# One-third rule for Fowler sampling

A pixel with a nondestructive readout can be read many times while it integrates. Fowler sampling averages $M$ reads at the start of the ramp, averages $M$ reads at its end, and takes the difference. A larger $M$ lowers the read noise of each average, but it also moves the centres of the two groups closer together and so reduces the signal. The balance lies at $M=N/3$, where $N$ is the number of reads that fit in the ramp.

## Premises and conventions

All signals and noises are expressed in electrons at the pixel's collection node.

1. The ramp has $N\ge 2$ read slots at the times $t_j=j\tau$, with $j=1,\dots,N$. The spacing $\tau$ and the number $N$ are fixed.
2. Electrons are collected at a constant mean rate $F$, the response is linear, and the pixel does not saturate. The mean charge gained between neighbouring reads is $q=F\tau$.
3. Read $j$ returns
$$Y_j=B+S_j+e_j .$$
Here $B$ is the level left by the reset. It may differ from ramp to ramp, but it is the same in all reads of one ramp. $S_j$ is the charge collected up to $t_j$, and $e_j$ is the read noise.
4. The read noises $e_j$ have zero mean and equal variance $\sigma^2$, and they are mutually independent.
5. Read noise dominates. In the first part of the derivation the statistical fluctuation of $S_j$ is therefore set to zero. A later section restores it and bounds its effect on the optimum.

The Fowler difference is
$$D=\frac1M\sum_{j=N-M+1}^{N}Y_j-\frac1M\sum_{j=1}^{M}Y_j ,\qquad 1\le M\le \frac N2 .$$

The upper limit on $M$ keeps the two groups disjoint. It costs no performance. If $N/2<M<N$, the reads shared by both groups cancel in $D$, and $N-M$ reads remain at each end, each with weight $\pm1/M$. That is the Fowler difference for group size $N-M$, multiplied by a constant. A constant factor changes signal and noise alike, so the signal-to-noise ratio is the one already obtained with the smaller group.

The signal-to-noise ratio is defined as the mean of $D$ divided by its standard deviation:
$$\mathrm{SNR}=\frac{\langle D\rangle}{\sqrt{\operatorname{Var}D}} .$$
It refers to the total collection rate $F$, which includes any dark generation.

## Step 1: the signal

The reset level $B$ enters both averages with total weight one, so it cancels in $D$. The mean of $S_j$ is a constant plus $jq$, and the constant cancels in the same way. The mean of $D$ is therefore $q$ times the difference between the average read indices of the two groups.

The first group has the indices $1$ to $M$, with average $(M+1)/2$. The last group has the indices $N-M+1$ to $N$, with average $N-(M-1)/2$. Hence
$$\langle D\rangle=q\left[N-\frac{M-1}{2}-\frac{M+1}{2}\right]=q\,(N-M).$$

Each additional read per group thus removes one read interval from the effective integration time $(N-M)\tau$.

## Step 2: the read noise

The average of $M$ independent noises of variance $\sigma^2$ has the variance $M\sigma^2/M^2=\sigma^2/M$. The two groups share no read, so their averages are independent. The variance of a difference of independent quantities is the sum of their variances:
$$\operatorname{Var}D=\frac{\sigma^2}{M}+\frac{\sigma^2}{M}=\frac{2\sigma^2}{M}.$$

Dividing the signal by the square root of this variance gives
$$\mathrm{SNR}(M)=\frac{q}{\sigma}\,(N-M)\sqrt{\frac M2}.$$

## Step 3: the optimum

The factor $q/\sigma$ does not depend on $M$. Since the signal-to-noise ratio is positive, it is largest where its square is largest, that is, where
$$g(M)=M(N-M)^2$$
is largest. Treat $M$ as a continuous variable for the moment. The product rule gives
$$g'(M)=(N-M)^2-2M(N-M)=(N-M)(N-3M).$$

In the permitted range $M\le N/2$ the first factor is positive. The sign of $g'$ is therefore the sign of $N-3M$. The function rises for $M<N/3$ and falls for $M>N/3$, so its maximum over the range is at
$$\boxed{M_{\rm opt}=\frac N3}$$

At this point one third of the slots form the first group, one third form the last group, and the middle third is not used.

## Step 4: whole numbers of reads

If $N$ is divisible by three, $N/3$ is a permitted group size and the result holds as it stands. Otherwise, because $g$ rises up to $N/3$ and falls beyond it, the best whole number is one of the two neighbours of $N/3$. Let $m$ be the whole number just below $N/3$.

For $N=3m+1$ with $m\ge1$,
$$g(m)-g(m+1)=m(2m+1)^2-(m+1)(2m)^2=m>0,$$
so $M=m$ is better.

For $N=3m+2$,
$$g(m+1)-g(m)=(m+1)(2m+1)^2-m(2m+2)^2=m+1>0,$$
so $M=m+1$ is better.

In both cases the optimum is the whole number nearest to $N/3$.

## Step 5: the value at the optimum

Inserting $M=N/3$ gives
$$\mathrm{SNR}_{\rm opt}=\frac q\sigma\cdot\frac{2N}{3}\sqrt{\frac N6}.$$

With $q$ and $\sigma$ fixed, this grows as $N^{3/2}$. One power of $N$ comes from the longer effective integration time, and the remaining half power comes from averaging more reads.

To compare other group sizes, write $M=xN$ and divide by the optimum:
$$\frac{\mathrm{SNR}(xN)}{\mathrm{SNR}_{\rm opt}}=\frac{3\sqrt3}{2}\,\sqrt{x}\,(1-x).$$

At $x=1/2$, where every slot is used, the ratio is 0.919. At $x=1/6$ it is 0.884. Halving the optimal group size therefore costs more than enlarging it to half the ramp.

### Comparison with the best linear combination

The same premises set a ceiling for every linear combination $\sum_j c_jY_j$ whose weights satisfy $\sum_j c_j=0$, the condition for the reset level to cancel. Its mean is $q\sum_j c_j j$, and its read-noise variance is $\sigma^2\sum_j c_j^2$. Because the weights sum to zero, $j$ may be replaced by $j-\bar\jmath$, with $\bar\jmath=(N+1)/2$. The Cauchy–Schwarz inequality then gives
$$\mathrm{SNR}^2=\frac{q^2}{\sigma^2}\,\frac{\left[\sum_j c_j(j-\bar\jmath)\right]^2}{\sum_j c_j^2}\le\frac{q^2}{\sigma^2}\sum_{j=1}^N(j-\bar\jmath)^2=\frac{q^2}{\sigma^2}\,\frac{N(N^2-1)}{12}.$$

Equality holds for $c_j\propto j-\bar\jmath$, which are the weights of an unweighted least-squares slope. For $N$ divisible by three, the squared Fowler optimum is $2q^2N^3/(27\sigma^2)$. The ratio of the two signal-to-noise ratios is therefore
$$\frac{\mathrm{SNR}_{\rm opt}}{\mathrm{SNR}_{\rm max}}=\frac{2\sqrt2}{3}\,\frac{N}{\sqrt{N^2-1}}.$$

The second factor exceeds one, so Fowler sampling at the one-third point reaches more than the fraction $2\sqrt2/3$ of the ceiling, which is 0.943.

## Step 6: how far read noise must dominate

Now let the collected charge fluctuate. Assume that electrons arrive as a Poisson process, independent of the read noise, and that each contributes one unit of charge. The charges collected in different read intervals are then independent, and each has variance $q$.

The charge collected between reads $k$ and $k+1$ appears in all reads after $k$. Its weight $w_k$ in $D$ is the sum of the weights of those reads. Counting them gives

- $w_k=k/M$ for $1\le k<M$,
- $w_k=1$ for $M\le k\le N-M$,
- $w_k=(N-k)/M$ for $N-M<k\le N-1$.

The two sloping parts contribute equally to the sum of squares, and the flat part has $N-2M+1$ terms. With $\sum_{k=1}^{M-1}k^2=(M-1)M(2M-1)/6$,
$$\sum_{k=1}^{N-1}w_k^2=\frac{(M-1)(2M-1)}{3M}+N-2M+1=N-\frac{4M}{3}+\frac1{3M}.$$

The total variance is the sum of the two independent parts:
$$\operatorname{Var}D=\frac{2\sigma^2}{M}+q\left(N-\frac{4M}{3}+\frac{1}{3M}\right).$$

Multiplying numerator and denominator of $\mathrm{SNR}^2$ by $M$ gives
$$\mathrm{SNR}^2=\frac{q^2M(N-M)^2}{A+qM\left(N-\frac{4M}{3}\right)},\qquad A=2\sigma^2+\frac q3 .$$

The denominator is positive for $M\le N/2$. Differentiating and collecting terms, one finds that the derivative with respect to $M$ equals a positive factor times
$$P(M)=A(N-3M)-\frac{2q}{3}M^2(N-2M).$$

The sign of $P$ locates the maximum:

- At $M=0$, $P=AN>0$.
- For $0<M<N/3$, $P'(M)=-3A-\frac{4q}{3}M(N-3M)<0$, so $P$ falls steadily.
- For $N/3\le M\le N/2$, neither term of $P$ is positive and they do not vanish together, so $P<0$.

There is thus a single maximum $M_*$, and it lies below $N/3$. Collection noise shifts the optimum towards smaller groups.

The condition $P(M_*)=0$ also limits the shift. Rearranged, it reads
$$\frac N3-M_*=\frac{2q}{9A}\,M_*^2(N-2M_*).$$

The product $M^2(N-2M)$ has the derivative $2M(N-3M)$, so its largest value on the range is $N^3/27$, reached at $M=N/3$. Since $A>2\sigma^2$,
$$0<\frac N3-M_*<\frac{qN^3}{243\,\sigma^2}.$$

This turns the premise of dominant read noise into a design condition. The shift of the continuous optimum stays below one read if $qN^3\le243\,\sigma^2$. In the limit $q\to0$ the shift vanishes and the one-third rule is recovered.

## Numerical illustration: an InGaAs array at low flux

Consider a model pixel of an InGaAs array whose ramp has room for $N=$ 120 reads. The following parameters are assumed: a read noise of 100 electrons per read, a read spacing of 20 ms, and a total collection rate of 20 electrons per second. The results below belong to this model.

**Group size.** The rule gives $M=N/3=$ 40. The first 40 reads and the last 40 reads are averaged, and the 40 reads between them are not used. From first to last read the ramp lasts 2.38 s.

**Signal.** The mean charge per read interval is $q=F\tau=$ 0.400 electrons. The mean Fowler difference is $q(N-M)=$ 32 electrons.

**Noise.** The read noise of the difference is $\sigma\sqrt{2/M}=$ 22.4 electrons. The collection noise is 5.16 electrons. The ratio of collection variance to read variance is 0.0533, which is below one tenth.

The table compares four group sizes. Noises are root-mean-square values in electrons. The last column includes both noise sources.

| $M$ | Signal (electrons) | Read noise | Collection noise | SNR, read noise alone | SNR, both noises |
|---:|---:|---:|---:|---:|---:|
| 1 | 47.6 | 141 | 6.90 | 0.337 | 0.336 |
| 20 | 40 | 31.6 | 6.11 | 1.26 | 1.24 |
| 40 | 32 | 22.4 | 5.16 | 1.43 | 1.39 |
| 60 | 24 | 18.3 | 4.00 | 1.31 | 1.28 |

With read noise alone, moving from one read per end to the one-third point raises the signal-to-noise ratio by a factor of 4.25.

**Check of the premise.** With both noises included, the root of $P$ lies at $M_*=$ 39.72. Its distance from $N/3$ is 0.284 reads, within the derived bound. The signal-to-noise ratio with both noises is higher at $M=$ 40 than at $M=$ 39 or $M=$ 41. Because the function has a single maximum, $M=$ 40 is the best whole number of reads per group for this model pixel, with a signal-to-noise ratio of 1.39 per ramp.

How far does the best group size move from $N/3$ when the collection rate rises? The plot shows the signal-to-noise ratio against $M$ for read noise alone and for both noises at $F=$ 20, 200 and 2000 electrons per second, each divided by its read-noise value at $M=N/3$, with $N=$ 120, $\sigma=$ 100 electrons and $\tau=$ 20 ms held fixed. At the lowest rate the maximum stays close to $N/3$, while at the highest it lies at a clearly smaller group size.

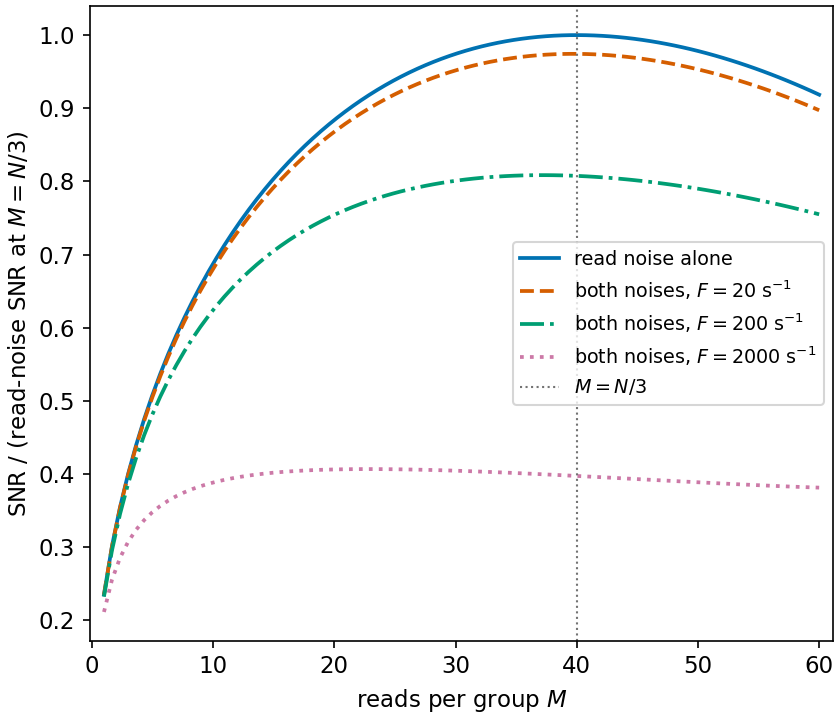

